## Force constants of the zone-centre optical modes of diamond

### Problem

Diamond has two atoms per primitive cell, at the origin and at $(a/4)(1,1,1)$, where $a$ is the cubic lattice constant. Shift the two sublattices rigidly by $\mathbf u_1$ and $\mathbf u_2$ at fixed lattice vectors. The Born–Oppenheimer energy per cell $U$ depends on $\mathbf u=\mathbf u_1-\mathbf u_2=(x,y,z)$, with components along the cube axes, and is invariant under $O_h$.

Take the atomic mass $M$ = 12.011 amu. Treat the optical wavenumber $\tilde\nu_0$ = 1332 cm⁻¹ (compiled value, arXiv:cond-mat/0412643) as harmonic.

1. Count the independent force constants of orders one to four.
2. Write $U$ through fourth order and find the harmonic constant.
3. A constant force holds $\mathbf u=(0,0,d)$ with $d$ = 0.01 Å. Find the small-vibration wavenumbers for a model with an assumed cubic constant $g=\partial^3U/\partial x\,\partial y\,\partial z$ = 200 eV/Å³ and all higher constants assumed zero.

### Solution

**1. Counting.** The 24 operations of $T_d$ preserve each sublattice; they permute $x,y,z$ and reverse an even number of signs. Inversion through a bond midpoint sends $\mathbf u_1\to-\mathbf u_2$ and $\mathbf u_2\to-\mathbf u_1$, leaving $\mathbf u$ unchanged. Thus $\mathbf u$ spans $T_{2g}$, and averages over $O_h$ equal averages over $T_d$.

The order-$j$ Taylor term of $U$ is an invariant homogeneous polynomial. Averaging over the group projects onto such invariants, so their number is the trace of this projector:

$$n_j=\frac1{24}\sum_{R\in T_d}\chi_j(R),$$

where $\chi_j$ is the character on polynomials of degree $j$, the symmetrised $j$th power.

Let $R$ act on $\mathbf u$ with eigenvalues $\lambda_i$ and character $\chi(R)$, and define $p_m=\chi(R^m)=\sum_i\lambda_i^m$. Each monomial in the eigencoordinates is multiplied by the corresponding product of eigenvalues. Summing over monomials gives, for $|t|<1$,

$$\sum_j\chi_jt^j=\prod_i\frac1{1-\lambda_it}=\exp\sum_{m\ge1}\frac{p_mt^m}{m}.$$

Comparing powers of $t$ yields $\chi_1=p_1$ and

$$\chi_2=\frac{p_1^2+p_2}{2},\qquad \chi_3=\frac{p_1^3+3p_1p_2+2p_3}{6},$$

$$\chi_4=\frac{p_1^4+6p_1^2p_2+3p_2^2+8p_1p_3+6p_4}{24}.$$

| Class | Image of $(x,y,z)$ | $p_1,p_2,p_3,p_4$ | $\chi_2$ | $\chi_3$ | $\chi_4$ |
|---|---|---|---|---|---|
| $E$ | $(x,y,z)$ | 3, 3, 3, 3 | 6 | 10 | 15 |
| $8C_3$ | $(z,x,y)$ | 0, 0, 3, 0 | 0 | 1 | 0 |
| $3C_2$ | $(-x,-y,z)$ | −1, 3, −1, 3 | 2 | −2 | 3 |
| $6S_4$ | $(y,-x,-z)$ | −1, −1, −1, 3 | 0 | 0 | 1 |
| $6\sigma_d$ | $(y,x,z)$ | 1, 3, 1, 3 | 2 | 2 | 3 |

Weighting by class size gives

$$n_1=0,\qquad n_2=1,\qquad n_3=1,\qquad n_4=2.$$

The gradient therefore vanishes at $\mathbf u=0$, and the 6, 10 and 15 derivatives of orders two to four reduce to **1, 1 and 2 independent constants**.

**2. Energy.** The following terms are invariant and linearly independent, and they exhaust the counts:

$$U=U_0+\frac k2|\mathbf u|^2+g\,xyz+\frac{b_1}{4}|\mathbf u|^4+\frac{b_2}{4}(x^4+y^4+z^4).$$

With the centre of mass at rest, $\mathbf u_1=-\mathbf u_2=\mathbf u/2$. The kinetic energy per cell is then $\mu|\dot{\mathbf u}|^2/2$, with $\mu=M/2$ = 9.97 × 10⁻²⁷ kg. With $c$ the speed of light, $\omega_0=2\pi c\tilde\nu_0$ = 2.51 × 10¹⁴ s⁻¹, so

$k=\mu\omega_0^2$ = **628 N/m** = 39.2 eV/Å².

**3. Displaced crystal.** The constant force adds a term linear in $\mathbf u$, which leaves the Hessian unchanged. For $b_1=b_2=0$, the Hessian at $(0,0,d)$ is

$$\begin{pmatrix}k&gd&0\\gd&k&0\\0&0&k\end{pmatrix},$$

with $gd$ = 2 eV/Å². Its eigenvalues $k\pm gd$ and $k$ equal $\mu\omega^2$, so the wavenumbers are $\tilde\nu_0$ and

$$\tilde\nu_\pm=\tilde\nu_0\sqrt{1\pm gd/k},$$

where $gd/k$ = 0.0510. The model's triplet splits into **1366 cm⁻¹** polarised along $[110]$, **1332 cm⁻¹** along $[001]$ and **1298 cm⁻¹** along $[1\bar10]$.

Compared with the $[001]$ mode, which stays at $\tilde\nu_0$, the $[110]$ mode stiffens and the $[1\bar10]$ mode softens as the displacement $d$ grows. The figure shows the three wavenumbers against $d$ for $k$ = 39.2 eV/Å², the assumed $g$ = 200 eV/Å³ and $b_1=b_2=0$. Since $gd/k$ remains small, the outer branches separate almost linearly and almost symmetrically about $\tilde\nu_0$, and they lie 68 cm⁻¹ apart at the marked $d$ = 0.01 Å.

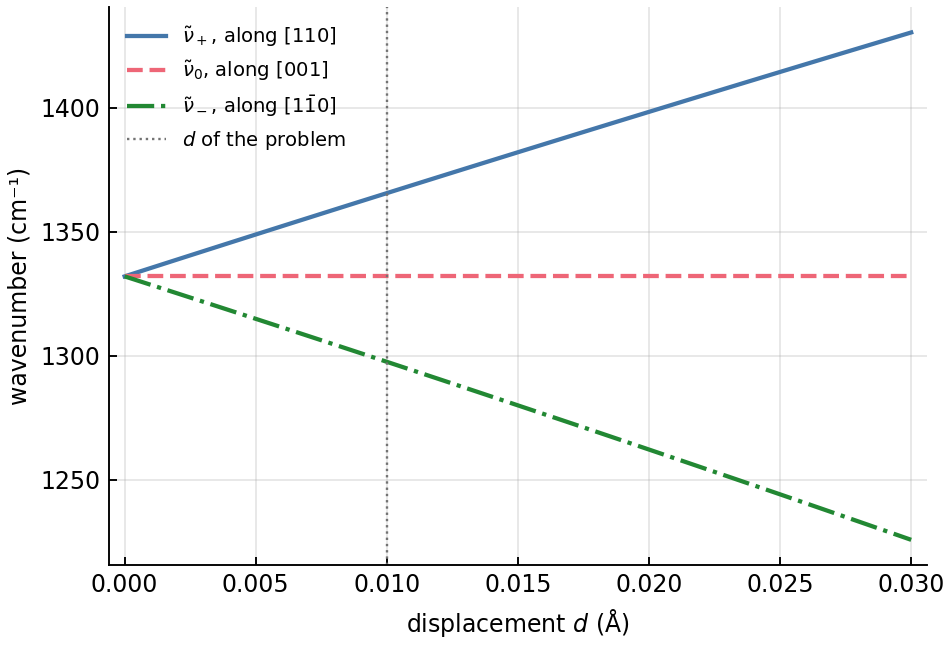

